\section*{The formula and its terms}

\paragraph{1. At the statement of the result.}
Two electronic states $|g\rangle$ and $|e\rangle$ are separated by an energy gap $U$ that depends on the nuclear coordinates. Write $\delta U=U-\bar U$ for its fluctuation about the thermal mean and $C(s)=\langle\delta U(s)\,\delta U(0)\rangle$ for the autocorrelation, which has the unit of energy squared. The pure dephasing function is
\begin{equation}\label{main}
D(t)=\exp\left[-\frac{1}{\hbar^2}\int_0^t (t-s)\,C(s)\,ds\right].
\end{equation}
With $\sigma^2=C(0)$ and $\tau_c=\sigma^{-2}\int_0^\infty C(s)\,ds$, its two limits are
\begin{equation}\label{limits}
D\to e^{-t^2/2\tau^2},\quad \tau=\frac{\hbar}{\sigma}\quad\text{(slow)};\qquad
D\to e^{-\gamma t},\quad \gamma=\frac{\sigma^2\tau_c}{\hbar^2}\quad\text{(fast)}.
\end{equation}
Slow means $\sigma\tau_c/\hbar\gg1$ and fast means $\sigma\tau_c/\hbar\ll1$. The time $\tau$ is the standard deviation of the Gaussian, so $D(\tau)=e^{-1/2}$, and the value $e^{-1}$ is reached at $\sqrt2\,\tau$.

\paragraph{2. At the word ``pure''.}
Take the Hamiltonian $H=|g\rangle H_g\langle g|+|e\rangle H_e\langle e|$, in which no term couples the two electronic states. It commutes with $|e\rangle\langle e|$, so the populations are constant. Any loss of coherence is then a loss of phase relation. Let the initial state be a product of an electronic state and the thermal nuclear state $\rho_g=e^{-H_g/kT}/Z$. With $H_e=H_g+\bar U+X$ and $\mathrm{Tr}(\rho_gX)=0$, the cyclic property of the trace gives
\begin{equation}\label{F}
\rho_{eg}(t)=\rho_{eg}(0)\,e^{-i\bar Ut/\hbar}F(t),\qquad
F(t)=\mathrm{Tr}\left[\rho_g\,e^{iH_gt/\hbar}e^{-i(H_g+X)t/\hbar}\right].
\end{equation}
Both routes below calculate $F$. The dephasing function is its modulus, $D=|F|$.

\paragraph{3. At the reorganisation energy.}
The setting is a model of a nitrogen-vacancy (NV) centre in diamond: two non-degenerate electronic states, coupled linearly to harmonic lattice modes. In mass-weighted coordinates,
\begin{equation}\label{model}
H_g=\sum_j\tfrac12\left(p_j^2+\omega_j^2q_j^2\right),\qquad X=-\sum_jc_jq_j,\qquad
\lambda=\sum_j\lambda_j=\sum_j\frac{c_j^2}{2\omega_j^2}.
\end{equation}
Completing the square puts the minimum of the upper surface at $q_j=c_j/\omega_j^2$, a distance $\lambda$ in energy below its value at $q=0$. Hence $\lambda$ is the energy released when the nuclei relax after a vertical transition. This is the convention in which $\sigma^2=2\lambda kT$ holds for classical nuclei.

\section*{First route: a classical phase and its cumulants}

\paragraph{4. At the step from operators to a phase.}
The operator $G(t)=e^{iH_gt/\hbar}e^{-i(H_g+X)t/\hbar}$ obeys
\begin{equation}\label{G}
\frac{dG}{dt}=-\frac{i}{\hbar}X(t)\,G(t),\qquad X(t)=e^{iH_gt/\hbar}Xe^{-iH_gt/\hbar},\qquad G(0)=1.
\end{equation}
The mixed quantum-classical premise replaces $X(t)$ by the number $\delta U(t)$ found along a classical trajectory on the ground surface. Numbers at different times commute, so the equation integrates to a phase factor, and the trace becomes an average over trajectories:
\begin{equation}\label{phase}
F(t)=\left\langle e^{-i\varphi(t)}\right\rangle,\qquad \varphi(t)=\frac1\hbar\int_0^t\delta U(s)\,ds .
\end{equation}
Each factor $e^{-i\varphi}$ has modulus one. A single trajectory therefore keeps its full coherence, and the decay arises from the average over trajectories.

\paragraph{5. At ``to second order''.}
Expand the exponential, average, and take the logarithm. Since $\langle\varphi\rangle=0$,
\begin{equation}\label{cumulants}
\ln F=-\tfrac12\langle\varphi^2\rangle+\tfrac{i}{6}\langle\varphi^3\rangle
+\tfrac1{24}\left(\langle\varphi^4\rangle-3\langle\varphi^2\rangle^2\right)+\dots
\end{equation}
The second-order cumulant keeps the first term. This differs from truncating $F$ itself at second order: $1-\frac12\langle\varphi^2\rangle$ turns negative once the variance exceeds 2, whereas $e^{-\langle\varphi^2\rangle/2}$ stays positive. If $\delta U$ is a Gaussian process, then $\varphi$ is a limit of sums of jointly Gaussian variables and is itself Gaussian. In that case a Gaussian integral gives $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$ directly, and every later term in \eqref{cumulants} vanishes.

\paragraph{6. At the factor $(t-s)$.}
The variance of the phase is a double integral over the square $0<t_1,t_2<t$. For a stationary classical process the integrand depends on $|t_1-t_2|$. The two triangles on either side of the diagonal contribute equally, which supplies a factor 2. In the triangle $t_1>t_2$ put $s=t_1-t_2$. For fixed $s$ the earlier time $t_2$ runs from $0$ to $t-s$, so that
\begin{equation}\label{triangle}
\langle\varphi^2\rangle=\frac1{\hbar^2}\int_0^t\!\!\int_0^tC(|t_1-t_2|)\,dt_1dt_2
=\frac2{\hbar^2}\int_0^t(t-s)\,C(s)\,ds .
\end{equation}
The 2 cancels the $\frac12$ of the cumulant, and \eqref{main} follows with the prefactor $1/\hbar^2$.

\paragraph{7. At $\sigma^2=2\lambda kT$.}
On the ground surface of \eqref{model} a classical mode moves as $q_j(t)=q_j\cos\omega_jt+(p_j/\omega_j)\sin\omega_jt$. The Boltzmann distribution gives $\langle q_j^2\rangle=kT/\omega_j^2$ and $\langle q_jp_j\rangle=0$, and different modes are uncorrelated. Therefore
\begin{equation}\label{classicalC}
C(t)=\sum_j\frac{c_j^2kT}{\omega_j^2}\cos\omega_jt=2kT\sum_j\lambda_j\cos\omega_jt,\qquad C(0)=2\lambda kT .
\end{equation}
Here $\delta U(t)$ is linear in Gaussian initial data, so the condition named in comment 5 is met and the second-order cumulant is complete for this model.

\paragraph{8. At the two limits, in the time domain.}
Write $C(s)=\sigma^2f(s/\tau_c)$, with $f(0)=1$ and $\int_0^\infty f(y)\,dy=1$, and let $\kappa=\sigma\tau_c/\hbar$. The exponent in \eqref{main} is $-\Gamma$ with
\begin{equation}\label{scaled}
\Gamma=\kappa^2\int_0^{x}(x-y)f(y)\,dy,\qquad x=t/\tau_c .
\end{equation}
For slow modulation hold $u=\sigma t/\hbar$ fixed, so $x=u/\kappa$. As $\kappa\to\infty$ the range of integration shrinks to the origin. If $f$ is continuous there, $f$ may be replaced by 1, and $\Gamma\to u^2/2$. For fast modulation hold $u=\gamma t$ fixed, so $x=u/\kappa^2$. Then
\begin{equation}\label{fasttime}
\Gamma=u\int_0^{u/\kappa^2}f(y)\,dy-\kappa^2\int_0^{u/\kappa^2}y\,f(y)\,dy .
\end{equation}
If $\int_0^\infty y|f|\,dy$ is finite, the second term vanishes as $\kappa\to0$, and $\Gamma\to u$. These are the two forms in \eqref{limits}. For $f=e^{-y}$ the integral closes:
\begin{equation}\label{kubo}
\Gamma=\kappa^2\left(e^{-t/\tau_c}+\frac{t}{\tau_c}-1\right).
\end{equation}
At $t\gg\tau_c$ this gives $D\simeq e^{\kappa^2}e^{-\gamma t}$. The prefactor records that the decay starts quadratically in time and reaches its full rate after the correlation time.

\section*{Second route: displaced quantum oscillators}

\paragraph{9. At the replacement of the average by an operator identity.}
This route starts again from \eqref{F}, keeps the nuclei quantum mechanical, and uses neither a stochastic phase nor a cumulant expansion. The modes are independent, so $F$ is a product over modes. For one mode with ladder operators $a,a^\dagger$ and $S=\lambda_1/\hbar\omega$, where $\lambda_1$ is its share of $\lambda$,
\begin{equation}\label{ladder}
H_g=\hbar\omega\left(a^\dagger a+\tfrac12\right),\qquad X=-\hbar\omega\sqrt S\,(a+a^\dagger).
\end{equation}
Define $W(\alpha)=e^{\alpha a^\dagger-\alpha^*a}$, for which $W(\alpha)\,a\,W(\alpha)^\dagger=a-\alpha$. Completing the square in \eqref{ladder} gives
\begin{equation}\label{shift}
H_g+X=W(\sqrt S)\,H_g\,W(\sqrt S)^\dagger-S\hbar\omega .
\end{equation}

\paragraph{10. At the combination of the two propagators.}
Insert \eqref{shift} into the second exponential of \eqref{F}. Evolution under $H_g$ turns $a^\dagger$ into $a^\dagger e^{i\omega t}$, hence
\begin{equation}\label{two}
e^{iH_gt/\hbar}e^{-i(H_g+X)t/\hbar}=e^{iS\omega t}\,W(\sqrt S\,e^{i\omega t})\,W(-\sqrt S).
\end{equation}
The exponents of the two $W$ factors have a commutator that is a number, so $W(\alpha)W(\beta)=W(\alpha+\beta)\,e^{(\alpha\beta^*-\alpha^*\beta)/2}$. With $\alpha=\sqrt S\,e^{i\omega t}$ and $\beta=-\sqrt S$ the extra factor is $e^{-iS\sin\omega t}$. What remains is the thermal mean of one displacement, by an amount $\alpha_t=\sqrt S(e^{i\omega t}-1)$ with $|\alpha_t|^2=2S(1-\cos\omega t)$.

\paragraph{11. At the thermal mean of a displacement.}
Normal ordering gives $W(\alpha)=e^{-|\alpha|^2/2}e^{\alpha a^\dagger}e^{-\alpha^*a}$. Its diagonal element in the $m$th number state is $e^{-|\alpha|^2/2}L_m(|\alpha|^2)$, with $L_m$ the Laguerre polynomial. The Boltzmann weights are $(1-z)z^m$ with $z=e^{-\hbar\omega/kT}$. The generating function of the Laguerre polynomials sums the series:
\begin{equation}\label{laguerre}
(1-z)\sum_{m=0}^\infty z^mL_m(|\alpha|^2)=e^{-\bar n|\alpha|^2},\qquad \bar n=\frac{z}{1-z}.
\end{equation}
Hence $\langle W(\alpha)\rangle=e^{-(\bar n+1/2)|\alpha|^2}$, and for one mode
\begin{equation}\label{Fmode}
F(t)=\exp\left[-S(2\bar n+1)(1-\cos\omega t)+iS(\omega t-\sin\omega t)\right].
\end{equation}

\paragraph{12. At the return of the autocorrelation.}
The quantum autocorrelation of the same mode is
\begin{equation}\label{quantumC}
C_q(s)=\mathrm{Tr}[\rho_gX(s)X(0)]=S(\hbar\omega)^2\left[(2\bar n+1)\cos\omega s-i\sin\omega s\right].
\end{equation}
The elementary integrals $\int_0^t(t-s)\cos\omega s\,ds=(1-\cos\omega t)/\omega^2$ and $\int_0^t(t-s)\sin\omega s\,ds=(\omega t-\sin\omega t)/\omega^2$ turn \eqref{Fmode} into
\begin{equation}\label{Fgeneral}
F(t)=\exp\left[-\frac1{\hbar^2}\int_0^t(t-s)\,C_q(s)\,ds\right].
\end{equation}
The product over modes adds the exponents, so \eqref{Fgeneral} holds for the whole lattice with the total $C_q$. Its modulus is \eqref{main} with $C=\mathrm{Re}\,C_q$. The imaginary part of $C_q$ supplies a phase and no decay. In terms of $\lambda_j$,
\begin{equation}\label{quantumvar}
C(s)=\sum_j\lambda_j\hbar\omega_j\coth\frac{\hbar\omega_j}{2kT}\,\cos\omega_js .
\end{equation}
For $kT\gg\hbar\omega_j$ the product $\hbar\omega_j\coth(\hbar\omega_j/2kT)$ tends to $2kT$, which gives $\sigma^2=2\lambda kT$ without the equipartition argument of comment 7.

\paragraph{13. At the two limits, in the frequency domain.}
For a continuum of modes write $C(s)=\int_0^\infty P(\omega)\cos\omega s\,d\omega$, with $P\ge0$ and $\int_0^\infty P\,d\omega=\sigma^2$. Then
\begin{equation}\label{spectral}
\Gamma(t)=\frac1{\hbar^2}\int_0^\infty P(\omega)\,\frac{1-\cos\omega t}{\omega^2}\,d\omega .
\end{equation}
Suppose $P$ vanishes above a frequency $\omega_m$. For $\omega_mt<\sqrt{12}$ the inequalities $\frac{y^2}2(1-\frac{y^2}{12})\le1-\cos y\le\frac{y^2}2$ give
\begin{equation}\label{bounds}
\frac{\sigma^2t^2}{2\hbar^2}\left(1-\frac{\omega_m^2t^2}{12}\right)\le\Gamma(t)\le\frac{\sigma^2t^2}{2\hbar^2}.
\end{equation}
This is the Gaussian limit with its error. The upper bound holds at every $t$, so $D$ never falls below the Gaussian.

For the fast limit write $P(\omega)=\sigma^2\tau_c\,p(\omega\tau_c)$, with $p$ bounded and continuous at zero, and substitute $y=\omega t$:
\begin{equation}\label{fastfreq}
\Gamma(t)=\gamma t\int_0^\infty p\left(\frac{y\tau_c}{t}\right)\frac{1-\cos y}{y^2}\,dy .
\end{equation}
At fixed $u=\gamma t$ the argument contains $\tau_c/t=\kappa^2/u$, which vanishes as $\kappa\to0$. Dominated convergence then leaves $p(0)$ times an integral which, after one integration by parts, is $\int_0^\infty(\sin y/y)\,dy=\pi/2$. To fix $p(0)$, let $t\to\infty$ at fixed $\kappa$: \eqref{fastfreq} gives $\Gamma/t\to\gamma\,p(0)\pi/2$. The time form $\Gamma/t=\hbar^{-2}\int_0^t(1-s/t)C(s)\,ds$ is the running mean of $\hbar^{-2}\int_0^{t'}C\,ds$ over $0<t'<t$ and tends to $\gamma$. Thus $p(0)=2/\pi$ and $\Gamma\to\gamma t$. The rate is $\gamma=\pi P(0)/2\hbar^2$: gap fluctuations at zero frequency set it.

\section*{What each route assumes}

\paragraph{14. Premises shared by both.}
Both routes take a Hamiltonian without coupling between the electronic states, an initial product state, and nuclei in thermal equilibrium on the ground surface.

\paragraph{15. Premises of the first route.}
The nuclei are classical and follow the ground surface while the coherence evolves. The gap fluctuation is stationary, and cumulants of the phase beyond the second are zero or dropped. Harmonic surfaces are not needed for \eqref{main}. They enter in comment 7, where they give $\sigma^2=2\lambda kT$ and make the process Gaussian.

\paragraph{16. Premises of the second route.}
The surfaces are harmonic with equal frequencies, and the gap is linear in the coordinates. No classical limit and no truncation enters \eqref{Fgeneral}. The classical variance needs the further condition $kT\gg\hbar\omega_j$, and the exponential limit needs a continuum of modes with $P(0)>0$. A single mode violates the latter: by \eqref{Fmode}, $|F|$ returns to 1 after each period.

\paragraph{17. At the phase that the first route lacks.}
Equation \eqref{Fmode} contains the phase $\sum_j(\lambda_j/\hbar)(t-\sin\omega_jt/\omega_j)$, which is absent from a classical average on the ground surface. Let the classical nuclei move instead on the mean of the two surfaces. The extra force on mode $j$ is $c_j/2$, and a mode at rest at the origin moves as $q_j=(c_j/2\omega_j^2)(1-\cos\omega_jt)$. The mean gap shifts by $-\sum_j\lambda_j(1-\cos\omega_jt)$, and the time integral of this shift, multiplied by $-1/\hbar$, is the missing phase. Fluctuations about the mean path obey the same equation as before, so $D$ is unchanged. If the initial data are also drawn from the thermal Wigner distribution, with $\langle q_j^2\rangle=(\hbar/2\omega_j)\coth(\hbar\omega_j/2kT)$ and $\langle p_j^2\rangle=\omega_j^2\langle q_j^2\rangle$, the trajectories reproduce \eqref{Fgeneral} in full.

\section*{The NV model in numbers}

\paragraph{18. At the use of the classical variance.}
Let the reorganisation energy be distributed over the modes as $3\lambda\omega^2/\omega_D^3$ up to a cut-off $\omega_D=k\theta/\hbar$, with an assumed total $\lambda=$ 0.3~eV. The distribution is also an assumption of the model. For $\theta$ take the Debye temperature of diamond, 2250~K (compiled value, Råsander 2015), so that $\hbar\omega_D=$ 194~meV. Equation \eqref{quantumvar} becomes
\begin{equation}\label{debye}
\sigma^2=\lambda k\theta\int_0^13x^3\coth\frac{\theta x}{2T}\,dx .
\end{equation}
At $T=$ 300~K the results of the model are:
\begin{center}
\begin{tabular}{lcc}
 & $\sigma$ (meV) & $\tau=\hbar/\sigma$ (fs)\\
classical, $\sigma^2=2\lambda kT$ & 125 & 5.28\\
quantum, \eqref{debye} & 210 & 3.13
\end{tabular}
\end{center}
The quantum variance is the larger because $\coth y>1/y$ for $y>0$. Classical sampling thus overestimates the Gaussian time by a factor 1.69. At $t=\tau$ of the quantum row, the full expression \eqref{spectral} gives $D=$ 0.621, against 0.607 for the Gaussian.

\paragraph{19. At the missing exponential.}
In this model $P(\omega)$ is proportional to $\omega^2$ at low frequency, so $P(0)=0$ and the phonons give no exponential decay. Since $P/\omega^2$ is integrable, the Riemann--Lebesgue lemma removes the cosine in \eqref{spectral} at long times, and the coherence settles at
\begin{equation}\label{plateau}
D(\infty)=\exp\left[-\frac{\lambda}{k\theta}\int_0^13x\coth\frac{\theta x}{2T}\,dx\right],
\end{equation}
which is 0.0749 here. A constant modulus with a steady phase is an undamped oscillation, whose Fourier transform is a line of zero width: the zero-phonon line of the model.

The dephasing function $D(t)$ of the phonons from \eqref{spectral} is plotted with its Gaussian limit, both with the quantum variance \eqref{debye}, for $\lambda=$ 0.3~eV, $\theta=$ 2250~K and $T=$ 300~K. The two curves start together, but the Gaussian falls to zero, whereas the full expression oscillates with decreasing amplitude about the plateau $D(\infty)=$ 0.0749.

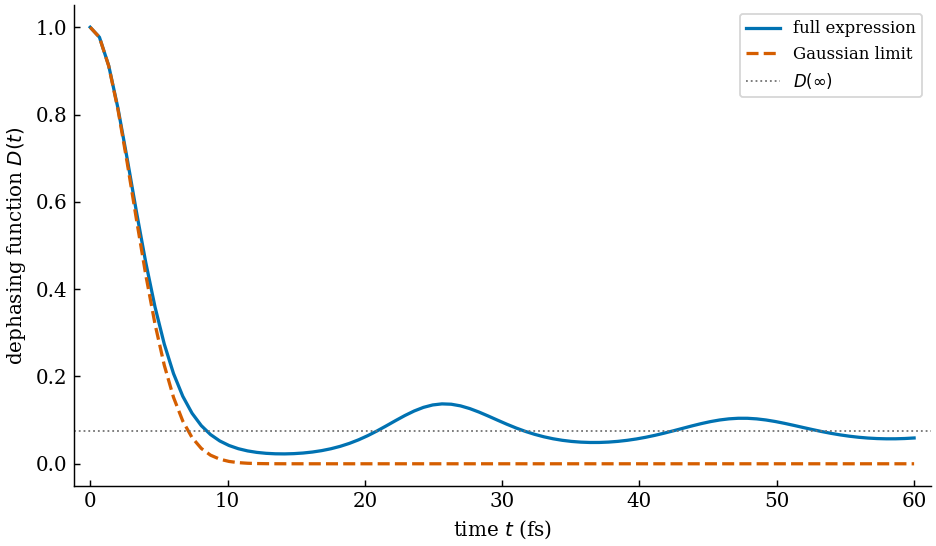

\paragraph{20. At the width of that line.}
Add a classical Gaussian gap noise, independent of the phonons, with an exponential correlation function, an assumed amplitude $\sigma_n=$ 0.1~meV and an assumed correlation time $\tau_n=$ 1~ps. Then $\kappa=\sigma_n\tau_n/\hbar=$ 0.152, which is the fast regime, and $1/\gamma=$ 43.3~ps. Independent fluctuations multiply their averages, so at long times
\begin{equation}\label{total}
D(t)\simeq D(\infty)\,e^{\kappa^2}\,e^{-\gamma t}.
\end{equation}
The phonons supply the factor $D(\infty)$, and the noise supplies the factor $e^{\kappa^2}$ and the lifetime $1/\gamma$.